FLOW THAT NULLS THE QUADRATIC THICKNESS ERROR IN A PLANETARY REACTOR

1. Result

In a planetary reactor the gas enters on the axis and flows radially outward between a floor and a ceiling a distance h apart. The wafers lie in the floor on satellites, discs that spin about their own centres at a distance R₀ from the reactor axis. Take developed velocity and concentration profiles, a floor that absorbs all the precursor reaching it, and a ceiling that absorbs none. The growth rate at a distance r from the axis is then

   G(r) ∝ exp(−ar²),   a = λ₀πD/(Qh),   λ₀ = 2.43.   (1)

Here D is the diffusivity of the precursor and Q is the total volume flow, both at the temperature and pressure in the gap. On a spinning wafer the thickness is a function of the distance ρ from the satellite centre. Its term in ρ² vanishes when

   aR₀² = 1,   that is   Q = Q* = λ₀πDR₀²/h.   (2)

Route A obtains (1) and (2) from an eigenfunction expansion and an integral over the orbit of a point on the wafer. Route B obtains them from material balances, a pair of bounds and Gauss's theorem.

2. The model shared by both routes

The layer is InP, grown from trimethylindium in H₂. The premises are these.

P1. The gas is steady, axisymmetric and isothermal, with constant density, viscosity η and diffusivity D. The motion of the floor does not disturb it.

P2. The flow is developed: the radial pressure gradient balances the viscous stress across the gap, inertia is dropped, and the gas does not slip at either wall.

P3. Indium travels as one dilute species of number density c, with no loss in the gas. It moves radially by convection and vertically by diffusion. Radial diffusion is dropped.

P4. The phosphorus supply does not limit growth. The whole floor, on and between the satellites, is a perfect sink for indium, and no indium passes into the ceiling.

P5. Each satellite spins at a constant rate and makes a whole number of turns during the growth.

Let z be the height above the floor and ζ = z/h. By P2 the radial velocity u obeys η ∂²u/∂z² = dp/dr, with the pressure p independent of z, so u is a parabola that vanishes at both walls. The flow through every cylinder of area 2πrh is Q, which fixes the amplitude:

   u = Q w(ζ)/(2πrh),   w(ζ) = 6ζ(1 − ζ),   ∫₀¹ w dζ = 1.   (3)

The product ru does not depend on r, so continuity gives zero vertical velocity. The indium flux into the floor is J = D ∂c/∂z at z = 0. The growth rate is G = ΩJ, where Ω is the volume of solid per InP unit.

A point of the wafer at distance ρ from the satellite centre moves on a circle. Let θ be its angle, measured at the satellite centre from the outward radial direction. Its distance from the reactor axis obeys

   r² = R₀² + ρ² + 2R₀ρ cos θ.   (4)

By P5 the thickness at that point is the growth time multiplied by the ring average

   Ḡ(ρ) = (1/2π) ∫ G(r) dθ,   θ from 0 to 2π.   (5)

At the satellite centre Ḡ(0) = G(R₀).

3. Route A: eigenfunctions and the orbit integral

Step A1. Remove the radius from the transport equation.

By P3 and P4,

   u ∂c/∂r = D ∂²c/∂z²,   c = 0 at z = 0,   ∂c/∂z = 0 at z = h.

Introduce the dimensionless area

   ξ = πDr²/(Qh).

Then ∂/∂r = [2πDr/(Qh)] ∂/∂ξ. The factor r cancels the 1/r in (3), so that u ∂c/∂r = (D/h²) w ∂c/∂ξ, and the equation becomes

   w(ζ) ∂c/∂ξ = ∂²c/∂ζ².   (6)

Step A2. Separate the variables.

A product c = φ(ζ) exp(−λξ) solves (6) and its wall conditions if

   φ″ + λwφ = 0,   φ(0) = 0,   φ′(1) = 0.   (7)

This is a Sturm–Liouville problem. Its eigenvalues λ₀ < λ₁ < … are discrete, and its eigenfunctions φₙ are complete and orthogonal with the weight w. Multiplying (7) by φ and integrating by parts gives λ = ∫φ′² dζ / ∫wφ² dζ, so every eigenvalue is positive. Integrals over ζ written without limits run from 0 to 1.

Step A3. Find the eigenvalues.

Put y = 2ζ − 1, so that the floor is at y = −1, the ceiling is at y = 1 and w = (3/2)(1 − y²). Equation (7) becomes

   d²φ/dy² + β²(1 − y²)φ = 0,   λ = 8β²/3.

The substitution t = βy², φ = exp(−t/2) m(t) turns this into Kummer's equation,

   t m″ + (1/2 − t) m′ − [(1 − β)/4] m = 0.

In terms of Kummer's function M(α, γ, t) = 1 + (α/γ)t + [α(α + 1)/(γ(γ + 1))] t²/2! + …, the even and odd solutions for φ are

   Yₑ(y) = exp(−βy²/2) M((1 − β)/4, 1/2, βy²),
   Yₒ(y) = y exp(−βy²/2) M((3 − β)/4, 3/2, βy²).

The combination

   φ = Yₒ(1) Yₑ(y) + Yₑ(1) Yₒ(y)

vanishes at the floor, because Yₒ changes sign with y and Yₑ does not. Its slope at the ceiling is Yₒ(1)Yₑ′(1) + Yₑ(1)Yₒ′(1), which is the derivative of the product YₑYₒ at y = 1. Set this derivative to zero, use dM/dt = (α/γ) M(α + 1, γ + 1, t) and cancel the factor exp(−β):

   (1 − 2β) M₁M₂ + β(1 − β) M₂M₃ + (β/3)(3 − β) M₁M₄ = 0,   (8)

where

   M₁ = M((1 − β)/4, 1/2, β),   M₂ = M((3 − β)/4, 3/2, β),
   M₃ = M((5 − β)/4, 3/2, β),   M₄ = M((7 − β)/4, 5/2, β).

The two lowest positive roots of (8) are β₀ = 0.95467 and β₁ = 2.9743. They give

   λ₀ = 2.4304,   λ₁ = 23.59.

Step A4. Sum the modes.

Let the gas enter at a radius rᵢ, where ξ = ξᵢ, with a uniform density c₀, and let the whole wafer lie beyond rᵢ. Orthogonality gives

   c = c₀ Σ Aₙ φₙ(ζ) exp[−λₙ(ξ − ξᵢ)],   Aₙ = ∫wφₙ dζ / ∫wφₙ² dζ.

Integrating (7) across the gap gives the slope at the floor, dφₙ/dζ = λₙ ∫wφₙ dζ. The growth rate is therefore

   G = (ΩDc₀/h) Σ Bₙ exp[−λₙ(ξ − ξᵢ)],   Bₙ = λₙ (∫wφₙ dζ)² / ∫wφₙ² dζ,   (9)

with B₀ = 2.177 and B₁ = 1.427. Relative to the lowest mode, mode n decays as exp[−(λₙ − λ₀)(ξ − ξᵢ)]. The developed concentration profile is the term n = 0. Since λ₀ξ = ar², that term is the Gaussian (1).

Step A5. Average over the orbit.

Insert (4) into the Gaussian:

   G(r) = G(R₀) exp(−aρ²) exp(−2aR₀ρ cos θ).

The average of exp(−v cos θ) over a full turn is the modified Bessel function I₀(v). Define

   s = aR₀² = Q*/Q,   x = ρ²/R₀².

The ring average (5), divided by its value at the centre, is then

   Ḡ(ρ)/Ḡ(0) = P(s, x) = exp(−sx) I₀(2s√x).   (10)

Step A6. Expand about the satellite centre.

The two factors have the series

   exp(−sx) = 1 − sx + s²x²/2 − s³x³/6 + …,
   I₀(2s√x) = 1 + s²x + s⁴x²/4 + s⁶x³/36 + ….

Their product is

   P = 1 + s(s − 1) x + (s²/4)(s² − 4s + 2) x² + O(x³).   (11)

The term in x is the quadratic thickness error. For a finite flow s is positive, so this term vanishes at s = 1 and at no other value. That is aR₀² = 1, and inserting a from (1) gives (2).

For Q < Q* we have s > 1, so the term in x is positive and the thickness has a local minimum at the centre. For Q > Q* that term is negative and the centre is a local maximum. At Q = Q* the product of the two series is

   P(1, x) = 1 − (1/4)(ρ/R₀)⁴ + (1/9)(ρ/R₀)⁶ + …,   (12)

so the remaining error of the Gaussian profile starts at fourth order.

4. Route B: balances, bounds and Gauss's theorem

Step B1. Balance the indium in an annulus.

Define the flow-weighted mean density cₘ(r) = ∫wc dζ. By (3), indium crosses the cylinder of radius r at the rate Qcₘ. Take as the premise of this route that the concentration profile keeps its shape as it moves outward:

   c = cₘ(r) f(ζ),   f(0) = 0,   f > 0 above the floor,   ∫wf dζ = 1.

The flux into the floor is then J = κDcₘ/h, where κ = f′(0) is a constant still to be found. Between r and r + dr the floor has the area 2πr dr, and what it absorbs is lost from the stream:

   Q dcₘ/dr = −2πrJ = −2πr κDcₘ/h.   (13)

The growth rate is proportional to cₘ, so

   dG/dr = −2arG,   a = κπD/(Qh).   (14)

Integration gives G ∝ exp(−ar²).

Step B2. Balance the part of the annulus above a given height.

Above the height ζ the stream carries indium at the rate Qcₘ ∫wf dζ′, with the integral taken from ζ to 1. Nothing leaves through the ceiling, and the downward diffusive flux through the lower face is Dcₘf′(ζ)/h. The balance is

   Q (dcₘ/dr) ∫[ζ to 1] wf dζ′ = −2πr Dcₘ f′(ζ)/h.

Dividing by (13) removes r, Q, D and h:

   f′(ζ) = κ ∫[ζ to 1] wf dζ′.

Integrate once more, starting from f(0) = 0, and exchange the order of the two integrations:

   f = κ Kf,   (Kg)(ζ) = ∫₀¹ min(ζ, ζ′) w(ζ′) g(ζ′) dζ′.   (15)

The second equation defines the operator K for any function g. It maps a positive function to a positive, increasing one that vanishes at the floor.

Step B3. Bound κ without solving for f.

The kernel min(ζ, ζ′) is symmetric, so ∫w g (Kf) dζ = ∫w f (Kg) dζ. With (15) this gives

   κ = ∫w f g dζ / ∫w f (Kg) dζ.

For a positive g, the right side is a mean of the ratio g/Kg with the positive weight w f (Kg). Hence κ lies between the smallest and the largest value of g/Kg in the gap.

Choose the trial functions g₀ = 1 and gₙ₊₁ = Kgₙ. All are polynomials, because for a power of ζ the integral in (15) gives

   Kζᵏ = 6(ζ − ζᵏ⁺³)/[(k + 2)(k + 3)] + 6ζᵏ⁺⁴/[(k + 3)(k + 4)].

The first two are

   g₁ = ζ − ζ³ + ζ⁴/2,
   g₂ = (13/35)ζ − ζ⁴/2 + (3/10)ζ⁵ + ζ⁶/5 − (3/14)ζ⁷ + (3/56)ζ⁸.

Each ratio gₙ/gₙ₊₁ decreases with ζ, as induction shows. The first ratio, 1/g₁, decreases because g₁ increases. Suppose that gₙ/gₙ₊₁ decreases. The ratio of slopes

   g′ₙ₊₁/g′ₙ₊₂ = ∫[ζ to 1] wgₙ dζ′ / ∫[ζ to 1] wgₙ₊₁ dζ′

is a weighted mean of gₙ/gₙ₊₁ over the interval from ζ to 1. Raising ζ removes the largest values from this mean, so it decreases. In turn gₙ₊₁/gₙ₊₂ is a weighted mean of the ratio of slopes over the interval from 0 to ζ. Raising ζ adds smaller values to this mean, so it decreases too.

The extremes of each ratio therefore lie at the walls. At the floor, for n ≥ 1, both polynomials vanish and their ratio tends to the ratio of their slopes. Thus

   gₙ(1)/gₙ₊₁(1) ≤ κ ≤ g′ₙ(0)/g′ₙ₊₁(0).   (16)

Repeated use of the rule for Kζᵏ gives these bounds, rounded to four decimals:

   n    lower     upper
   1    2.3729    2.6923
   2    2.4238    2.4479
   3    2.4297    2.4320
   4    2.4303    2.4305

The last row fixes κ = 2.43 to three figures. With (14) this establishes (1), with κ in the place of λ₀.

Step B4. Relate the ring average to the Laplacian.

Regard G as a function of position in the plane of the floor, with continuous derivatives up to fourth order. Differentiating (5) with respect to ρ gives the average of the outward normal derivative of G on the circle of radius ρ about the satellite centre. By Gauss's theorem the integral of that derivative around the circle equals the integral of the two-dimensional Laplacian over the enclosed disc:

   2πρ dḠ/dρ = ∬ ∇²G dA.

Expand ∇²G about the satellite centre. The linear term integrates to zero over the disc, so the right side is πρ² ∇²G(R₀) + O(ρ⁴). Divide by 2πρ and integrate from the centre:

   Ḡ(ρ) = G(R₀) + (ρ²/4) ∇²G(R₀) + O(ρ⁴).   (17)

Spinning thus removes the linear variation of G across the wafer, and the quadratic error vanishes when ∇²G = 0 at the satellite centre.

Step B5. Locate the zero of the Laplacian.

For an axisymmetric field ∇²G = G″ + G′/r, where primes now denote d/dr. Equation (14) gives G′/r = −2aG and G″ = (4a²r² − 2a)G. Their sum is

   ∇²G = 4a(ar² − 1) G.   (18)

This is zero at r = R₀ when aR₀² = 1. With a from (14) the flow is Q = κπDR₀²/h, which is (2).

The two parts of the Laplacian can be traced to the orbit. Equation (4) gives r = R₀ + ρ cos θ + ρ² sin²θ/(2R₀) + …. The swing ρ cos θ samples the curvature of G and contributes ρ²G″/4 to the average. The mean of r exceeds R₀ by ρ²/(4R₀), and this shift down the slope contributes ρ²G′/(4R₀). At the inflection point of G, where ar² = 1/2, the first contribution is zero and the second remains. The two cancel farther out, at ar² = 1.

5. What each route assumes

Both routes.

Both rest on P1 to P5. Differentiating (15) twice gives (7) with λ = κ. Since f has no zero inside the gap, Sturm's oscillation theorem identifies it with the lowest mode, so κ = λ₀. Inserting (18) into (17) gives the relative quadratic term a(aR₀² − 1)ρ², which equals the term s(s − 1)x of (11).

The condition aR₀² = 1 follows from the Gaussian form, whatever the value of a. The number λ₀ follows from the parabola (3) and the wall conditions in P4. If the ceiling is made a perfect sink as well, the lowest mode is Yₑ, and (8) is replaced by M₁ = 0. Its lowest root gives the eigenvalue 7.54, so the nulling flow is multiplied by 3.10.

Route A.

Route A assumes an inlet profile, here a uniform density at rᵢ. Another inlet profile changes the amplitudes Bₙ and leaves the eigenvalues as they are, so (1) and (2) do not depend on this choice.

It reaches (1) by dropping the modes n ≥ 1 over the whole wafer. Its orbit integral uses the Gaussian form and makes no expansion in ρ, so (10) gives the profile of the lowest mode out to the wafer edge.

The effect of the first dropped mode follows from (9). That mode is a Gaussian with s replaced by μs, where μ = λ₁/λ₀ = 9.71. Its size at the satellite centre, relative to the lowest mode, is

   ε = (B₁/B₀) exp[−(μ − 1) s (1 − rᵢ²/R₀²)].

Applying (10) to each of the two modes gives

   Ḡ(ρ)/Ḡ(0) = [P(s, x) + ε P(μs, x)]/(1 + ε).   (19)

By (11), the quadratic term of this profile vanishes when

   s − 1 + εμ(μs − 1) = 0.   (20)

Route B.

Route B assumes from the start that the concentration profile has a fixed, positive shape. It uses no inlet condition and no completeness theorem. It therefore determines the decay constant a and leaves the amplitude of G open.

Its averaging step assumes a smooth G and is an expansion in ρ. That step does not use the Gaussian form. The criterion G″ + G′/r = 0 at R₀ consequently holds for any smooth axisymmetric growth profile. Applied to the first two terms of (9), it gives (20) again.

6. InP with satellites centred at 200 mm

Take R₀ = 200 mm, wafers of radius b = 50 mm, and an ideal gas at T = 800 K and p = 10000 Pa. The assumed parameters of the model are a gap h = 25 mm, an inlet radius rᵢ = 20 mm and a diffusivity D = 15 cm²/s for the indium species in H₂ under these conditions. The numbers below belong to this model.

Equation (2) gives

   Q* = 0.0183 m³/s.

The mean gas speed at the satellite centre is Q*/(2πR₀h) = 58.3 cm/s. With R the gas constant, the molar flow is pQ*/(RT) = 0.0275 mol/s. This is 37.0 standard litres per minute, referred to 273.15 K and 101325 Pa.

At this flow, with the satellite at rest, (1) gives a growth rate of 1.55 times the centre value at the upstream edge of the wafer and 0.570 times the centre value at the downstream edge. With the satellite spinning, the edge deviation Ḡ(b)/Ḡ(0) − 1 follows from (10) for the lowest mode and from (19) for two modes:

   Q/Q*    s        lowest mode    two modes
   0.8     1.250    1.740 %       1.784 %
   0.9     1.111    0.630 %       0.715 %
   1.0     1.000    -0.095 %       0.047 %
   1.1     0.909    -0.580 %       -0.364 %
   1.2     0.833    -0.910 %       -0.607 %

In both columns the edge is thicker than the centre at the two flows below Q* and thinner at the two flows above it. At Q* the quartic term of (12) amounts to -0.098 % at the edge.

At Q* the second mode has the relative size ε = 1.18 × 10⁻⁴ at the satellite centre. Its ring average grows toward the edge by the factor P(μ, b²/R₀²) = 13.0, which is enough to reverse the sign of the edge deviation. With or without this mode, the deviation at Q* is smaller in magnitude than a tenth of a per cent.

The plot below shows the deviation Ḡ(ρ)/Ḡ(0) − 1 from the centre to the edge of a spinning wafer at R₀ = 200 mm, from (10) at the five flows of the table and from (19) at Q* with rᵢ = 20 mm. The profile of the lowest mode curves upward from the centre for Q < Q* and downward for Q > Q*, while at Q* it stays flat until the quartic term lowers it near the edge. The second mode lifts the profile at Q* to slightly above zero.

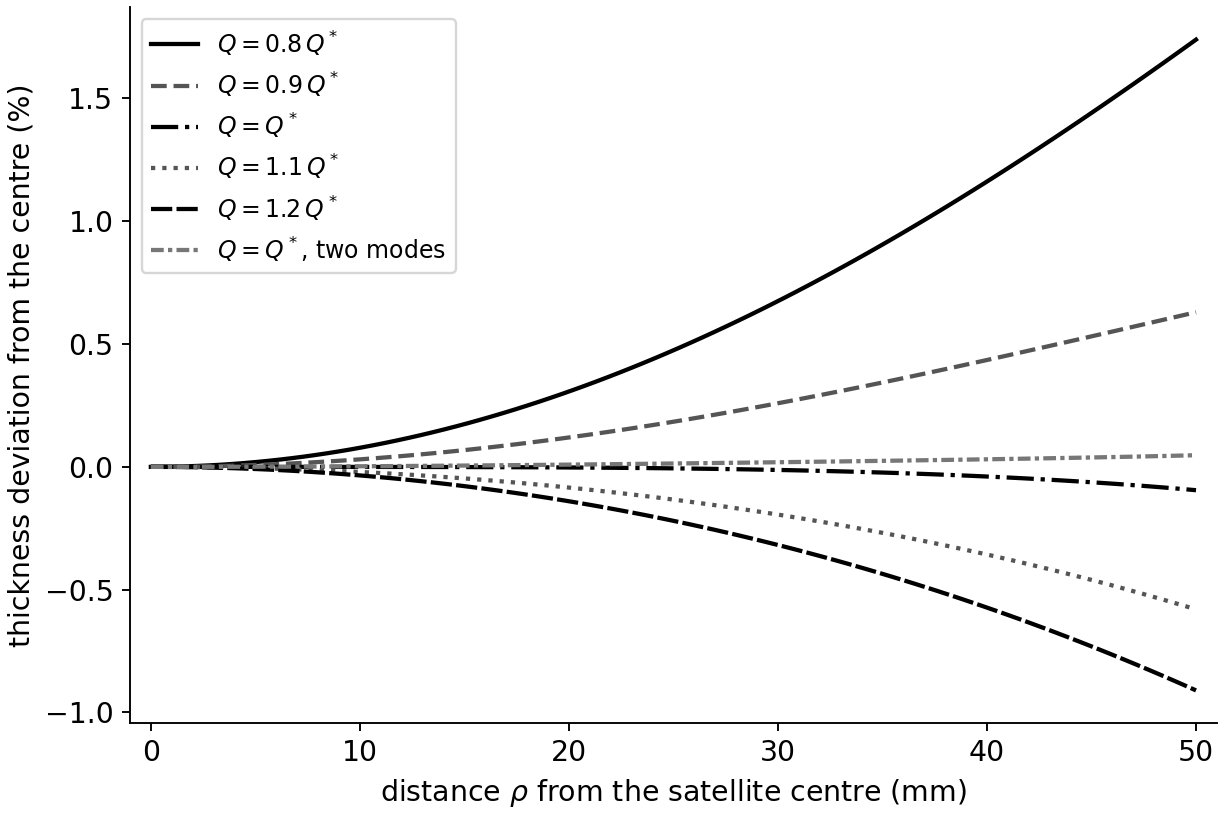

The root of (20) next to s = 1 is s = 0.9891. Keeping the second mode therefore places the null of the quadratic error at a flow 1.1 % above Q*.